Dear colleague,

The first calculation in this letter is wrong, and its false lines carry the letter W. It puts χ where 2χ belongs in the inverse structure factor of a diblock melt. In a scattering calibration like yours on polystyrene-b-polyisoprene, it fits the curves as well as the correct formula does and returns twice the right χ.

Model and conventions

Take an incompressible melt of identical AB diblocks. Each is a continuous Gaussian chain of N segments, a fraction f of them of kind A. Both kinds of segment have volume v and statistical length b. The radius of gyration obeys Rg² = Nb²/6, and for wavenumber q I write x = q²Rg². The volume V holds M = V/v segments.

The local volume fractions are φ_A = f + ψ and φ_B = 1 − f − ψ, with ψ(r) = Σ ψ_q exp(iq·r). Such sums run over all nonzero wavevectors, with q and −q counted separately. The structure factor is the pure number S(q) = M⟨|ψ_q|²⟩, and q* is the position of its peak. Free energies are in units of the thermal energy, and χ is defined by the contact free energy

G_int = (χ/v) ∫ φ_A φ_B d³r.   (1)

I use the random-phase approximation: add (1) to the free energy of noninteracting chains, impose incompressibility, and keep terms up to second order in ψ about the uniform melt.

For the numbers, a model melt stands in for your sample. Its assumed parameters are f = 1/2, N = 150 and b = 0.7 nm, so that Rg = 3.50 nm. I give it two made-up peak readings, S(q*) = 50 at 400 K and S(q*) = 25 at 450 K, and assume that χ = α + β/T with constants α and β independent of N. The calibration below belongs to this model and says nothing about the actual χ of polystyrene and polyisoprene.

The wrong attempt

Label the segments of a chain by a contour fraction running from 0 to 1. Two segments s and t have a Gaussian separation of mean square Nb²|s − t|, so their mean phase factor is exp(−x|s − t|). Integrating both s and t over a block of fraction f gives the Debye function

g(f,x) = 2[fx + exp(−fx) − 1]/x².   (2)

The correlation matrix of the A and B volume fractions of noninteracting chains, normalised like S, is N times the symmetric matrix with entries

g_AA = g(f,x),   g_BB = g(1 − f,x),
g_AB = [1 − exp(−fx)][1 − exp(−(1 − f)x)]/x².   (3)

The cross term comes from taking s in one block and t in the other. The four entries together cover the whole chain, so g_AA + g_BB + 2g_AB = g(1,x).

The inverse of this matrix sets the free-energy cost of a small disturbance. Incompressibility restricts the disturbance to (ψ, −ψ), which selects the two diagonal entries of the inverse minus its two off-diagonal entries. At χ = 0 the structure factor S₀ is therefore given by

1/S₀(q) = F(x,f)/N,   F(x,f) = g(1,x)/(g_AA g_BB − g_AB²).   (4)

For f = 1/2 the diagonal entries are equal, F reduces to 2/(g_AA − g_AB), and

F(x,1/2) = 2x²/D(x),   D(x) = x − 3 + 4 exp(−x/2) − exp(−x).   (5)

Now bring in the interaction. We have φ_A φ_B = f(1 − f) + (1 − 2f)ψ − ψ². The linear term integrates to zero, and Parseval's theorem turns (1) into

G_int = constant − Mχ Σ |ψ_q|².   (6)

Here the attempt reasons that each mode carries a coefficient −χ per segment, and adds that coefficient to (4):

1/S(q) = F(x,f)/N − χ.   (W1, wrong)

The peak lies at the minimum of (5), whose value is F* = 20.99. By (W1) the peak would diverge at

χN = F* = 20.99.   (W2, wrong)

Call χ_W the value extracted with (W1), so that χ_W = F*/N − 1/S(q*). The two readings give 0.120 at 400 K and 0.0999 at 450 K, and the calibration comes out as

χ_W = (72 K)/T − 0.0601.   (W3, wrong)

The symptom

The quality of the fit gives no warning. Whatever constant multiplies χ in the inverse structure factor, a fitted χ absorbs it and leaves the same curve. To expose the slip we need a case in which definition (1) fixes the answer by another route.

Cut every chain at its junction. The melt becomes a blend of homopolymers with N_A = fN and N_B = (1 − f)N segments. The contact free energy is unchanged, while g_AB becomes zero, so F becomes 1/g_AA + 1/g_BB. As q tends to zero, g_AA tends to f² and g_BB to (1 − f)². The reasoning behind (W1) then gives

1/S(0) = 1/(fN_A) + 1/[(1 − f)N_B] − χ.   (W4, wrong)

The same blend, with the same contact term (1), has the Flory–Huggins free energy per segment

w(φ) = (φ/N_A) ln φ + [(1 − φ)/N_B] ln(1 − φ) + χφ(1 − φ),

where φ is the volume fraction of A. In a stable uniform blend, the thermodynamic fluctuation relation equates 1/S(0) to the curvature of w at φ = f. That curvature is

w″(f) = 1/(fN_A) + 1/[(1 − f)N_B] − 2χ.   (7)

The entropy terms of (W4) and (7) agree, and the interaction terms differ by a factor of 2.

The two results can even disagree on whether the blend is stable. Take f = 1/2 and N_A = N_B = n. Equation (7) puts the limit of stability at χn = 2, whereas (W4) puts it at χn = 4. At χn = 3, (W4) gives the positive value 1/S(0) = 1/n and declares the blend stable at long wavelengths, although its free energy has the negative curvature −2/n. Indeed, dividing this blend into equal volumes with φ = 2/5 and φ = 3/5 lowers w by 0.00986/n. A formula that predicts bounded fluctuations about a maximum of the free energy contradicts the model from which it was derived.

The faulty line

The fault is in (W1), and the other W lines inherit it. Equation (6) is correct, but the coefficient of |ψ_q|² in the free energy per segment is half the corresponding contribution to 1/S. To see this, write a general quadratic free energy as

G = (M/2) Σ Γ(q)|ψ_q|²,   (8)

with Γ positive and even in q. Since ψ(r) is real, the amplitudes at q and −q are complex conjugates. Each such pair contributes MΓ|ψ_q|² to G and has two independent real variables, the real and imaginary parts of ψ_q. Under the Boltzmann weight exp(−G), each has variance 1/(2MΓ). Their sum is ⟨|ψ_q|²⟩ = 1/(MΓ), and hence

1/S(q) = Γ(q).   (9)

The term F/N in (4) is already a contribution to Γ, with the factor 1/2 of (8) taken out. The term −χ in (6) still stands in front of the sum without that factor taken out. Line (W1) added two coefficients that have different normalisations.

The mended derivation

Write both parts of the free energy in the form (8), dropping constants:

G_chains = (M/2) Σ (F/N)|ψ_q|²,
G_int = (M/2) Σ (−2χ)|ψ_q|².

You can check the second line with a single wave, ψ = a cos(q·r). The mean of ψ² is a²/2, so (1) changes by −Mχa²/2. The wave has two Fourier amplitudes, each a/2, so (8) gives MΓa²/4. Equating the two shows again that the interaction contributes −2χ to Γ.

Adding the two parts and using (9) gives Leibler's structure factor,

1/S(q) = F(x,f)/N − 2χ.   (10)

For the cut chains at q → 0 this reproduces (7), so the contradiction is gone. Equation (10) holds under the premises stated at the start, as long as its right side is positive for every q. The spinodal is the point at which the smallest value of that right side reaches zero:

(χN)ₛ = F*/2, where F* is the minimum of F(x,f) over x.   (11)

For f = 1/2 we can locate the minimum from (5). Since D(0) = 0 and dD/dx = [1 − exp(−x/2)]², D is positive for x > 0. Differentiating F gives dF/dx = 2x h(x)/D², where

h(x) = x − 6 + (8 + 2x) exp(−x/2) − (2 + x) exp(−x),
dh/dx = [1 − exp(−x/2)][1 − (1 + x) exp(−x/2)].

The first bracket is positive for x > 0. The second changes sign once, from negative to positive, because the convex function exp(x/2) starts out below the line 1 + x and overtakes it once. Thus h falls from h(0) = 0 and then rises without bound. It has a single positive root x*, which is the minimum of F. Solving h = 0 numerically gives x* = 3.785 and F* = 20.99, so that

(χN)ₛ = 10.495,   q*Rg = √x* = 1.946,   L = 2π/q* = 3.23 Rg.   (12)

The period L is the wavelength of the mode that first becomes unstable. Because χ enters (10) as a term independent of q, it does not move the peak, and the wrong attempt gives the same q* and L. For the model melt they are q* = 0.556 nm⁻¹ and L = 11.3 nm.

The size of the error

The mended calibration formula is

χ = [F*/N − 1/S(q*)]/2.   (13)

For any reading, then, χ_W = 2χ. In the model melt the comparison is as follows.

χ at 400 K: mended 0.0600, wrong 0.1199
χ at 450 K: mended 0.0500, wrong 0.0999
β: mended 36 K, wrong 72 K
α: mended −0.0300, wrong −0.0601
χN at the spinodal: mended 10.495, wrong 20.990

From (11) and the assumed temperature law, the spinodal temperature is

Tₛ = β/[F*/(2N) − α] = 360 K.   (14)

If you combine the wrong calibration (W3) with the wrong threshold (W2), the two factors of 2 cancel and you get this same temperature. The damage appears when a value of χ passes from one formula to the other.

Suppose first that you report χ_W and someone compares it with the correct threshold (12). At your two temperatures they find χ_W N = 18.0 and 15.0, both above the spinodal, and conclude that the uniform melt is unstable. The mended values are 8.99 and 7.49, both below it, as the finite peaks require. With the doubled α and β in (14), they place the spinodal at 554 K, too high by 194 K.

Suppose instead that you put the correct χ into (W1) to predict the scattering. At 400 K you get a peak height of 12.5 in place of 50. At the true spinodal, where the peak diverges, (W1) gives the finite height 2N/F* = 14.3.

Compared with the mended structure factor (10), the wrong one (W1) rises only modestly above the curve for noninteracting chains, as the plot against qRg shows for f = 1/2, N = 150 and the correct χ = 0.0600 at 400 K. All three curves peak at q*Rg = 1.946, with heights of 50 for (10), 12.5 for (W1) and 7.15 for χ = 0. Doubling χ in (W1) would lift its curve exactly onto that of (10), which is why a fit cannot reveal the slip.

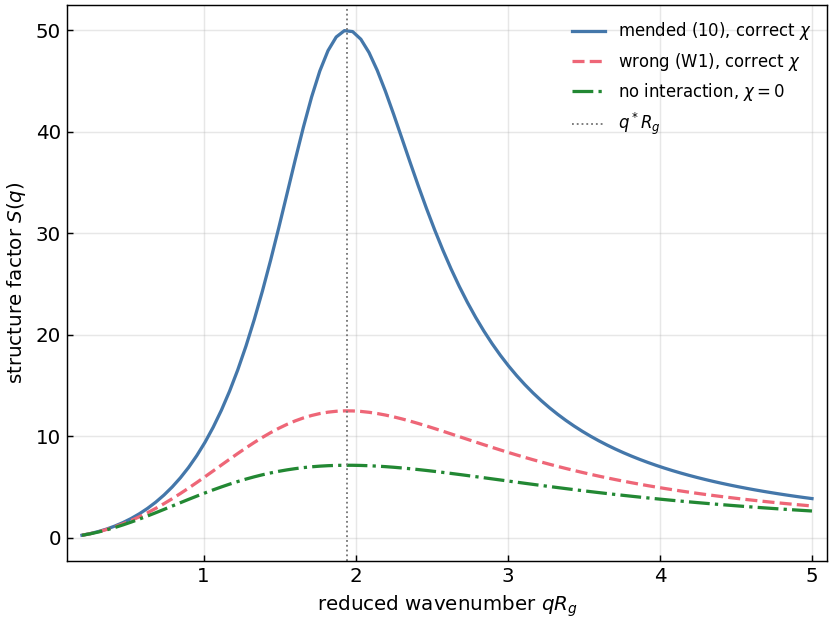

Finally, suppose that the calibration is used to choose a symmetric diblock for directed self-assembly at 400 K. By (11) and (12), the chain length at which the uniform melt becomes unstable, and the period that goes with it, are

Nₛ = F*/(2χ),   Lₛ = 2πb √[Nₛ/(6x*)].   (15)

The mended χ gives Nₛ = 175 and Lₛ = 12.2 nm. Inserting χ_W gives 87.5 segments and 8.63 nm. The chain length is halved, and the promised pitch is too small by the factor 1/√2, that is, by 29.3 percent. A melt made to that shorter length has a true χN of 5.25, half the spinodal value. It is stable against small composition waves, and (10) gives it a finite scattering peak of height 8.34 where the design expected a divergence.

With best regards